## Why does my silane uptake plot bend?

I have synthetic hydrogen coverages for a model of SiH₄ on Si(100) at 350 °C. Each molecule needs $m=4$ free sites and finally fills $h=4$ sites with hydrogen. The deposited silicon renews the sites it covers, so the site density stays at an assumed $N_s$ = 7.0 × 10¹⁴ cm⁻². Every run starts from a clean surface at constant molecular flux $F$, and the filled fraction $\theta$ is read as the dose ends at time $t$.

| Run | $F$ (cm⁻² s⁻¹) | $t$ (s) | $\theta$ |
|---|---|---|---|
| 1 | 1.0 × 10¹⁶ | 100 | 0.2819 |
| 2 | 1.0 × 10¹⁶ | 400 | 0.4887 |
| 3 | 1.0 × 10¹⁶ | 1200 | 0.6107 |
| 4 | 1.0 × 10¹⁶ | 3600 | 0.6632 |
| 5 | 1.0 × 10¹⁷ | 360 | 0.7372 |

I expected $(1-\theta)^{1-m}$ to be linear in the exposure $Ft$. How do I get the clean-surface sticking probability $S_0$, and are these readings consistent with $m=4$?

## Answer

### A wrong attempt

**This attempt is wrong, and so is the number it ends with.**

Take the sites to be filled at random, so that $m$ given sites are free with probability $(1-\theta)^m$. Molecules then stick at the rate $S_0F(1-\theta)^m$ per unit area, and each fills $h$ sites. With $a=hS_0F/N_s$, the coverage changes as

$$\frac{d\theta}{dt}=a(1-\theta)^m. \tag{1}$$

Separating variables, with $\theta(0)=0$ and $m>1$, gives

$$y\equiv(1-\theta)^{1-m}=1+(m-1)\frac{hS_0Ft}{N_s}. \tag{2}$$

Each reading therefore yields a sticking probability

$$S_{\rm app}=\frac{N_s\,(y-1)}{(m-1)hFt}.$$

The longest dose, run 4, has $y$ = 26.2, and the attempt concludes that $S_0$ = 4.08 × 10⁻⁵. **This is wrong.**

### The symptom

If (2) held, all runs would give the same $S_{\rm app}$. They do not:

| Run | $Ft$ (cm⁻²) | $y$ | $S_{\rm app}$ |
|---|---|---|---|
| 1 | 1.0 × 10¹⁸ | 2.70 | 9.92 × 10⁻⁵ |
| 2 | 4.0 × 10¹⁸ | 7.48 | 9.45 × 10⁻⁵ |
| 3 | 1.2 × 10¹⁹ | 16.9 | 7.75 × 10⁻⁵ |
| 4 | 3.6 × 10¹⁹ | 26.2 | 4.08 × 10⁻⁵ |
| 5 | 3.6 × 10¹⁹ | 55.1 | 8.76 × 10⁻⁵ |

In runs 1 to 4 the plot bends downward, which by itself could mean a wrong $m$. Runs 4 and 5 rule out that repair: they have **equal exposures but different coverages**. Any law of the form $d\theta/dt=Ff(\theta)$ makes $\theta$ a function of $Ft$ alone, whatever $m$ is. The slower dose leaves less hydrogen, which points to a loss that proceeds with time.

### The faulty line

The integration is correct. The fault is line (1), which equates the net change of coverage with the adsorption rate. It assumes that no hydrogen leaves during the dose, and the attempt used it at 350 °C without checking that premise.

### The mended derivation

Let hydrogen leave as H₂ at a rate taken to be first order in $\theta$, with rate constant $k=\nu e^{-E_d/k_BT}$. The assumed parameters $\nu$ = 1.0 × 10¹³ s⁻¹ and $E_d$ = 2.1 eV give $k$ = 1.04 × 10⁻⁴ s⁻¹ at $T$ = 623.15 K. All numerical results below belong to this model. The balance becomes

$$\frac{d\theta}{dt}=a(1-\theta)^m-k\theta. \tag{3}$$

The right side decreases with $\theta$ and has one zero between 0 and 1. The coverage thus rises monotonically toward a plateau $\theta_\infty<1$ fixed by

$$a(1-\theta_\infty)^m=k\theta_\infty.$$

Multiplying (3) by $dy/d\theta=(m-1)(1-\theta)^{-m}$ gives

$$\frac{dy}{dt}=(m-1)\left[a-\frac{k\theta}{(1-\theta)^m}\right].$$

The subtracted term grows with $\theta$, so the plot bends downward even for the correct $m$. Integration gives the mended uptake law:

$$y+(m-1)k\int_0^t\frac{\theta\,dt'}{(1-\theta)^m}=1+(m-1)\frac{hS_0Ft}{N_s}. \tag{4}$$

To test $m$ in the presence of desorption, plot this whole left side against $Ft$. For $k=0$ it reduces to (2).

To extract $S_0$ from a single reading, separate the variables in (3),

$$t=\int_0^\theta\frac{du}{a(1-u)^m-ku}, \tag{5}$$

and solve for $a$. With $m=4$, all five runs return $S_0=aN_s/(hF)$ = 1.00 × 10⁻⁴, the assumed value from which the readings were generated. They are consistent with $m=4$.

How far does desorption bend the uptake plot at each flux? The figure shows $y$ against $Ft$ for $m=h=4$, $S_0$ = 10⁻⁴ and 350 °C, comparing the straight line (2) with the solutions of (3) that pass through the readings. All three start with the same slope, but at $F$ = 1.0 × 10¹⁶ cm⁻² s⁻¹ the curve levels off toward $y$ = 27.4, while at 1.0 × 10¹⁷ cm⁻² s⁻¹ hydrogen has less time to leave and the curve stays much closer to the line.

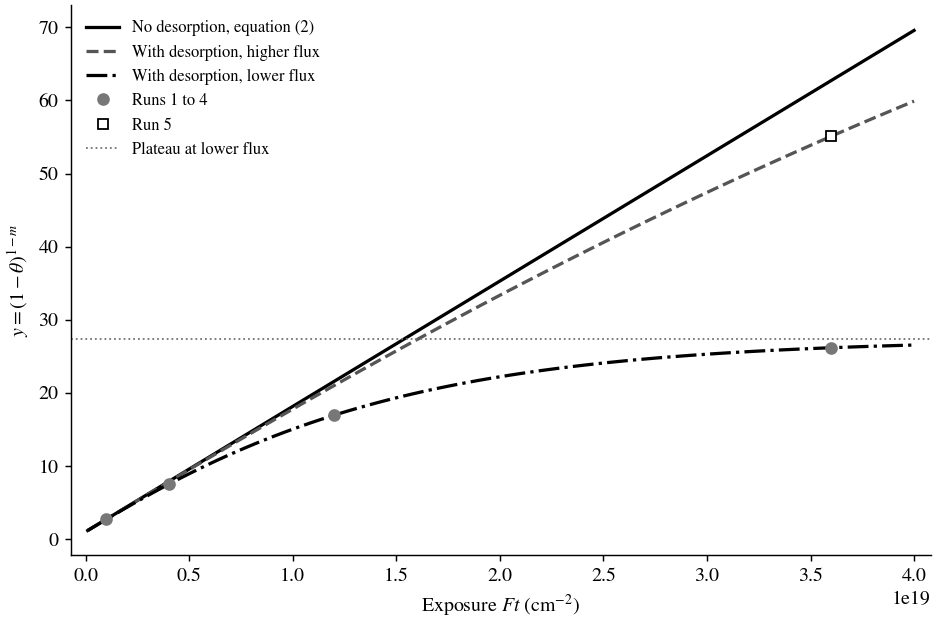

### The size of the error

Define the relative shortfall $\delta=1-S_{\rm app}/S_0$. Equation (4) gives

$$\delta=\frac1t\int_0^t r\,dt',\qquad r=\frac{k\theta}{a(1-\theta)^m}.$$

The error is the time average of $r$, the ratio of the desorption rate to the adsorption rate. Since $r$ increases during the dose, $\delta\le r(t)$. A sufficient condition for using (2) is therefore $r\ll1$ at the end of the dose.

In run 4, $r$ reaches 0.936, and the coverage is approaching its plateau of 0.668. The wrong attempt gives an $S_0$ that is **59% too low, a factor of 2.45**. Used forward with the correct $S_0$, equation (2) predicts $\theta$ = 0.748 instead of 0.663, and $y$ = 62.7 instead of 26.2.

At fixed flux, a shorter dose has a smaller error, because $\delta$ is the time average of an increasing $r$. The exposure of run 4, delivered at the higher flux of run 5, gives a shortfall of 12%. In run 1 the shortfall is 0.83%, within its bound of 1.9%.